# Unsymmetrised noise, transition rates and effective temperature

A vibrating beam sits next to the island of an aluminium single-electron transistor. The island charge pulls on the beam, and the pull fluctuates. Two questions follow: how fast does the transistor damp the beam, and how warm does it make it? Both answers are contained in one function, the noise spectrum of the force, provided that positive and negative frequencies are kept apart.

At each **Predict** prompt, stop and write down your answer before reading on.

## 1. Conventions

The beam is one oscillator of mass $m$, angular frequency $\omega_0>0$ and position operator $x$. To first order in the displacement the coupling is

$$H_{\rm int}=-xF ,$$

where $F$ acts on the transistor, called the bath below. The mean force has been absorbed in the rest position of the beam, so $\langle F\rangle=0$. Without the coupling the bath is stationary, so $C(t)=\langle F(t)F(0)\rangle$ also equals $\langle F(t+s)F(s)\rangle$ for every $s$. The unsymmetrised spectrum is

$$S(\omega)=\int_{-\infty}^{\infty}dt\,e^{i\omega t}\,C(t),\qquad S_\pm\equiv S(\pm\omega_0).$$

Since $F$ is Hermitian, $C(-t)=C(t)^*$ and $S(\omega)$ is real. It need not be even, because $F(t)$ and $F(0)$ need not commute.

**Predict.** Which of $S_+$ and $S_-$ describes the bath taking energy from the beam?

Let the bath have energies $E_a$ with probabilities $p_a$. Inserting a complete set of states gives

$$S(\omega)=2\pi\sum_{a,b}p_a|F_{ba}|^2\,\delta\!\left(\omega-\frac{E_b-E_a}{\hbar}\right).$$

At positive $\omega$ the final energy $E_b$ lies above $E_a$: the bath absorbs $\hbar\omega$. Hence $S_+$ belongs to the bath taking energy, and $S_-$ to the bath giving it. The sum also shows that $S(\omega)\ge 0$.

**The claim.** For weak coupling and $S_+>S_->0$, the energy damping rate $\gamma$, the mean occupation $\bar n$ and the effective temperature are

$$\gamma=\frac{S_+-S_-}{2m\hbar\omega_0},\qquad \bar n=\frac{S_-}{S_+-S_-},\qquad k_BT_{\rm eff}=\frac{\hbar\omega_0}{\ln(S_+/S_-)} .$$

Two derivations follow. The first counts quantum jumps. The second solves an equation of motion and never mentions a jump.

## 2. First derivation: jumps on a ladder

### Step 1: one transition

Let the beam start in level $i$ and the bath in state $a$. In the interaction picture, the first-order amplitude for reaching beam level $f\neq i$ and bath state $b$ after a time $t$ is

$$\frac{i}{\hbar}\,x_{fi}\int_0^t dt'\,e^{i\omega_{fi}t'}\,\langle b|F(t')|a\rangle,\qquad \omega_{fi}=\frac{E_f-E_i}{\hbar}.$$

Take the squared modulus, sum over $b$ and average over $a$. Completeness of the states $b$ joins the two force operators:

$$P_{i\to f}=\frac{|x_{fi}|^2}{\hbar^2}\int_0^t\!dt_1\int_0^t\!dt_2\;e^{-i\omega_{fi}(t_1-t_2)}\,C(t_1-t_2).$$

The integrand depends on $\tau=t_1-t_2$ alone, and each $\tau$ occurs with weight $t-|\tau|$:

$$P_{i\to f}=\frac{|x_{fi}|^2}{\hbar^2}\int_{-t}^{t}d\tau\,(t-|\tau|)\,e^{-i\omega_{fi}\tau}\,C(\tau).$$

**Predict.** How does this grow with $t$ once $t$ is much longer than the correlation time of the force?

The factor $C(\tau)$ confines the integral to short $\tau$, where $t-|\tau|$ can be replaced by $t$. The probability grows linearly, with the rate

$$\Gamma_{i\to f}=\frac{|x_{fi}|^2}{\hbar^2}\,S(-\omega_{fi}).$$

For a downward step of the beam $\omega_{fi}=-\omega_0$, so the rate is proportional to $S_+$. For an upward step it is proportional to $S_-$. Nothing in this step used the oscillator levels, so the same formula serves any weakly coupled probe with discrete levels.

### Step 2: the oscillator's matrix elements

The position operator links neighbouring levels, with

$$|\langle n-1|x|n\rangle|^2=\frac{\hbar}{2m\omega_0}\,n .$$

Therefore

$$\Gamma_{n\to n-1}=nA_\downarrow,\quad \Gamma_{n\to n+1}=(n+1)A_\uparrow,\quad A_\downarrow=\frac{S_+}{2m\hbar\omega_0},\quad A_\uparrow=\frac{S_-}{2m\hbar\omega_0}.$$

### Step 3: from rates to damping

Now let the jumps follow one another, each meeting a bath that has forgotten the last. Coherences between beam levels are dropped: their phases turn at multiples of $\omega_0$, fast compared with the rates. The level probabilities $P_n$ then obey

$$\dot P_n=(n+1)A_\downarrow P_{n+1}+nA_\uparrow P_{n-1}-\left[nA_\downarrow+(n+1)A_\uparrow\right]P_n .$$

**Predict.** Both rates grow with $n$. Will the mean $\langle n\rangle=\sum_n nP_n$ obey a closed equation?

Each downward jump lowers $n$ by one and each upward jump raises it by one, so

$$\frac{d\langle n\rangle}{dt}=\sum_n P_n\left[(n+1)A_\uparrow-nA_\downarrow\right]=-(A_\downarrow-A_\uparrow)\langle n\rangle+A_\uparrow .$$

The equation closes because the rates are linear in $n$. The decay constant is $\gamma=A_\downarrow-A_\uparrow$, which is the first claimed formula. Setting the derivative to zero gives

$$\bar n=\frac{A_\uparrow}{A_\downarrow-A_\uparrow}=\frac{S_-}{S_+-S_-},$$

the second formula.

### Step 4: the temperature

In the steady state, no net probability flows between levels $n$ and $n+1$: the ladder ends at $n=0$, so a net flow would pile up or drain probability below the link. Hence $(n+1)A_\downarrow P_{n+1}=(n+1)A_\uparrow P_n$, or

$$\frac{P_{n+1}}{P_n}=\frac{S_-}{S_+}\quad\text{for every } n .$$

**Predict.** Which familiar distribution has a constant ratio between equally spaced levels?

It is the Boltzmann distribution, whose ratio is $e^{-\hbar\omega_0/k_BT}$. Equating the two ratios gives the third formula. The beam has a thermal distribution although the bath was never assumed to be thermal. A normalisable distribution requires $S_+>S_-$.

## 3. Second derivation: an equation of motion

Set the ladder aside. This route follows the operator $x(t)$ and finds the damping from the delayed reaction of the bath.

### Step 1: the bath answers back

Heisenberg's equations for the beam combine to

$$m\ddot x+m\omega_0^2x=F(t).$$

The force $F(t)$ is itself changed by the beam. To first order in the coupling,

$$F(t)=F_0(t)+\frac{i}{\hbar}\int_{-\infty}^{t}dt'\,[F_0(t),F_0(t')]\,x(t'),$$

where $F_0$ evolves without the beam. Replace the commutator by its bath average. The bath then has the response function

$$\chi(t)=\frac{i}{\hbar}\,\theta(t)\,\langle[F_0(t),F_0(0)]\rangle ,$$

and the beam obeys a quantum Langevin equation,

$$m\ddot x+m\omega_0^2x-\int_{-\infty}^{t}dt'\,\chi(t-t')\,x(t')=F_0(t).$$

### Step 2: damping from the commutator

**Predict.** Which part of $\chi(\omega)=\int dt\,e^{i\omega t}\chi(t)$ damps the beam, the real or the imaginary part?

For motion proportional to $e^{-i\omega t}$, the left side becomes $[m(\omega_0^2-\omega^2)-\chi(\omega)]\,x$. An ordinary friction force $-m\gamma\dot x$ would contribute $-im\gamma\omega\,x$ there. Comparison at $\omega_0$ gives

$$\gamma=\frac{{\rm Im}\,\chi(\omega_0)}{m\omega_0}.$$

The real part shifts the frequency, by $-{\rm Re}\,\chi(\omega_0)/(2m\omega_0)$ to lowest order.

To find the imaginary part, write $K(t)=C(t)-C(-t)$ for the averaged commutator. It is odd and purely imaginary. Hence

$$\chi(\omega)^*=\frac{i}{\hbar}\int_0^\infty dt\,e^{-i\omega t}K(t)=-\frac{i}{\hbar}\int_{-\infty}^0dt\,e^{i\omega t}K(t).$$

Subtracting this from $\chi(\omega)$ joins the two half-lines:

$$2i\,{\rm Im}\,\chi(\omega)=\frac{i}{\hbar}\int_{-\infty}^{\infty}dt\,e^{i\omega t}K(t)=\frac{i}{\hbar}\left[S(\omega)-S(-\omega)\right].$$

So ${\rm Im}\,\chi(\omega_0)=(S_+-S_-)/2\hbar$, and

$$\gamma=\frac{S_+-S_-}{2m\hbar\omega_0},$$

as before.

### Step 3: energy from the symmetrised noise

Let $\gamma>0$ and let the coupling have acted for much longer than $1/\gamma$. The free motion has then died out, and the noise force alone sets the fluctuations:

$$\langle x^2\rangle=\int_{-\infty}^{\infty}\frac{d\omega}{2\pi}\,\frac{S(\omega)}{|m(\omega_0^2-\omega^2)-\chi(\omega)|^2}.$$

**Predict.** The weight multiplying $S(\omega)$ is even in $\omega$. Which combination of $S_+$ and $S_-$ can survive?

It is the symmetrised one, $\bar S=(S_++S_-)/2$. For weak coupling the weight is concentrated in narrow peaks at $\pm\omega_0$. Across them take the noise and $\gamma$ as constant, and neglect the frequency shift. Two standard integrals are needed:

$$\int_{-\infty}^{\infty}\frac{d\omega}{2\pi}\frac{1}{(\omega_0^2-\omega^2)^2+\gamma^2\omega^2}=\frac{1}{2\gamma\omega_0^2},\qquad \int_{-\infty}^{\infty}\frac{d\omega}{2\pi}\frac{\omega^2}{(\omega_0^2-\omega^2)^2+\gamma^2\omega^2}=\frac{1}{2\gamma}.$$

The first gives $\langle x^2\rangle=\bar S/(2m^2\gamma\omega_0^2)$. The second, with $p=m\dot x$, gives $\langle p^2\rangle=\bar S/(2\gamma)$. The potential and kinetic energies are equal, and their sum is

$$E=\frac{\bar S}{2m\gamma}=\frac{\hbar\omega_0}{2}\,\frac{S_++S_-}{S_+-S_-}.$$

**Predict.** Subtract the zero-point energy. What remains?

Since $E=\hbar\omega_0(\bar n+1/2)$,

$$\bar n=\frac12\left[\frac{S_++S_-}{S_+-S_-}-1\right]=\frac{S_-}{S_+-S_-}.$$

The symmetrised noise contains the zero-point motion, and removing it leaves the emission noise $S_-$.

### Step 4: the temperature

Define $T_{\rm eff}$ as the temperature at which a thermal oscillator has this mean occupation, $\bar n=1/(e^{\hbar\omega_0/k_BT_{\rm eff}}-1)$. Then

$$e^{\hbar\omega_0/k_BT_{\rm eff}}=1+\frac1{\bar n}=\frac{S_+}{S_-},$$

which is the third formula again. Substituting it into $\bar S$ gives a fluctuation-dissipation relation at the frequency $\omega_0$:

$$\bar S=m\gamma\hbar\omega_0\coth\frac{\hbar\omega_0}{2k_BT_{\rm eff}} .$$

## 4. What each route assumes

**Both routes** assume a coupling linear in $x$, a bath that is stationary without the beam, and a force with zero mean and a finite correlation time. The spectrum must be smooth over the width of the resonance, and $\gamma$ must be small compared with $\omega_0$. A steady state of the oscillator requires $S_+>S_-$.

**The jump route** also assumes:

- a time $t$ that is long compared with the force correlation time, yet short compared with the time between jumps from the occupied levels;
- a bath that keeps no memory from one jump to the next;
- negligible coherences between beam levels.

In return it gives the whole level distribution, and its rates also apply when $S_+<S_-$.

**The equation-of-motion route** also assumes:

- a bath response linear in $x$;
- a commutator that may be replaced by its average;
- a frequency shift small compared with $\omega_0$.

It needs no level populations. It delivers the mean energy, and the temperature enters by definition. If $F$ is a linear combination of the coordinates of harmonic oscillators, the commutator is a number, and its replacement by the average changes nothing.

## 5. A worked transistor model

Suppose that the island is mostly in one charge state, and that the force can drive a charge transition costing an energy $\hbar\delta$, broadened by decay at a rate $\kappa$. As a model, take the correlation function

$$C(t)=F_1^2\,e^{-i\delta t-\kappa|t|/2}.$$

**Predict.** For $\delta>0$, is the spectrum larger at $+\omega_0$ or at $-\omega_0$?

The Fourier integral is

$$S(\omega)=\frac{F_1^2\,\kappa}{(\omega-\delta)^2+\kappa^2/4},$$

a peak at $\omega=\delta$. The frequency $+\omega_0$ lies closer to it, so $S_+>S_-$ and the beam is damped.

The assumed parameters are $\omega_0=$ 1.2 × 10⁸ s⁻¹, $m=$ 10⁻¹⁵ kg, $\delta=$ 1.2 × 10⁹ s⁻¹, $\kappa=$ 2.4 × 10⁹ s⁻¹ and $F_1=$ 5 × 10⁻¹⁴ N. They give:

| Quantity | Value in the model |
|---|---|
| $S_+$ | 2.30 × 10⁻³⁶ N² s |
| $S_-$ | 1.89 × 10⁻³⁶ N² s |
| $\gamma$ | 1.65 × 10⁴ s⁻¹ |
| $\bar n$ | 4.53 |
| $T_{\rm eff}$ | 4.59 mK |

The damping rate is less than a thousandth of both $\omega_0$ and $\kappa$, as weak coupling demands.

The second route can be checked without the narrow-peak step. The response function of this model is

$$\chi(\omega)=\frac{2F_1^2}{\hbar}\,\frac{\delta}{\delta^2+(\kappa/2-i\omega)^2}.$$

Integrating $\langle x^2\rangle$ numerically with the full $\chi(\omega)$ and $S(\omega)$ gives $m\omega_0\langle x^2\rangle/\hbar=$ 5.032. The formula $\bar n+1/2$ gives 5.025.

### Is this the temperature of the transistor?

**Predict.** Would a beam with a different frequency report the same $T_{\rm eff}$?

For a bath in equilibrium at temperature $T$ it would. There $p_b=p_a\,e^{-(E_b-E_a)/k_BT}$, and exchanging $a$ and $b$ in the sum of Section 1 gives $S(-\omega)=e^{-\hbar\omega/k_BT}S(\omega)$. Hence $T_{\rm eff}=T$ at every frequency.

The model spectrum gives instead

$$k_BT_{\rm eff}(\omega)=\hbar\omega\Big/\ln\frac{(\omega+\delta)^2+\kappa^2/4}{(\omega-\delta)^2+\kappa^2/4}.$$

A probe at $\omega=\delta$ would report 5.70 mK, which is higher than the beam's value. The model bath therefore has no single temperature: $T_{\rm eff}$ belongs to the bath and the probe frequency together.

The probe frequency $\omega$ is varied in the figure, which shows $T_{\rm eff}(\omega)$ for the model bath with $\delta=$ 1.2 × 10⁹ s⁻¹ and $\kappa=$ 2.4 × 10⁹ s⁻¹ held fixed. The curve is almost flat around the beam's frequency $\omega_0$ and climbs ever more steeply towards and beyond $\omega=\delta$, whereas a bath in equilibrium would give a horizontal line.

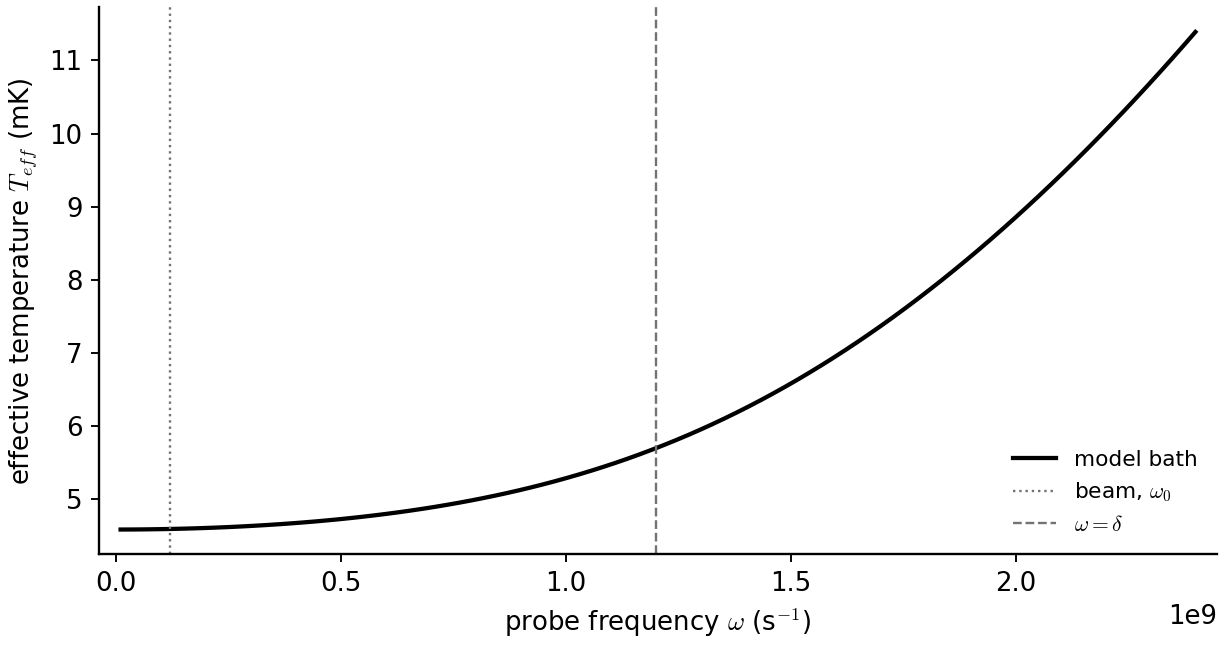

For $\omega\to0$ the logarithm tends to $4\omega\delta/(\delta^2+\kappa^2/4)$, so

$$k_BT_{\rm eff}\to\frac{\hbar(\delta^2+\kappa^2/4)}{4\delta}.$$

**Predict.** Which detuning $\delta$ makes this limit coldest?

Setting the derivative with respect to $\delta$ to zero gives $\delta=\kappa/2$, and the minimum is $k_BT_{\rm eff}=\hbar\kappa/4$. The parameters above satisfy this condition. The limit is 4.58 mK, within one per cent of the full result for the beam.

## 6. Test yourself

**Problem 1.** Reverse the sign of $\delta$. What happens to the beam?

*Answer.* $S_+$ and $S_-$ change places, so $\gamma$ changes sign. The mean occupation now grows exponentially, and within the linear model there is no steady state. The formula for $T_{\rm eff}$ returns a negative value, which describes no normalisable oscillator distribution.

**Problem 2.** Replace the beam by a two-level probe with the same spacing $\hbar\omega_0$ and the original $\delta>0$. What fraction of the time is it excited?

*Answer.* Both rates contain the same matrix element, which cancels in the balance $P_eS_+=P_gS_-$. Hence $P_e=S_-/(S_++S_-)=$ 0.450. Reversing $\delta$ changes this to 0.550. The population is inverted, and because the probe has just two levels, the steady state survives with a negative $T_{\rm eff}$.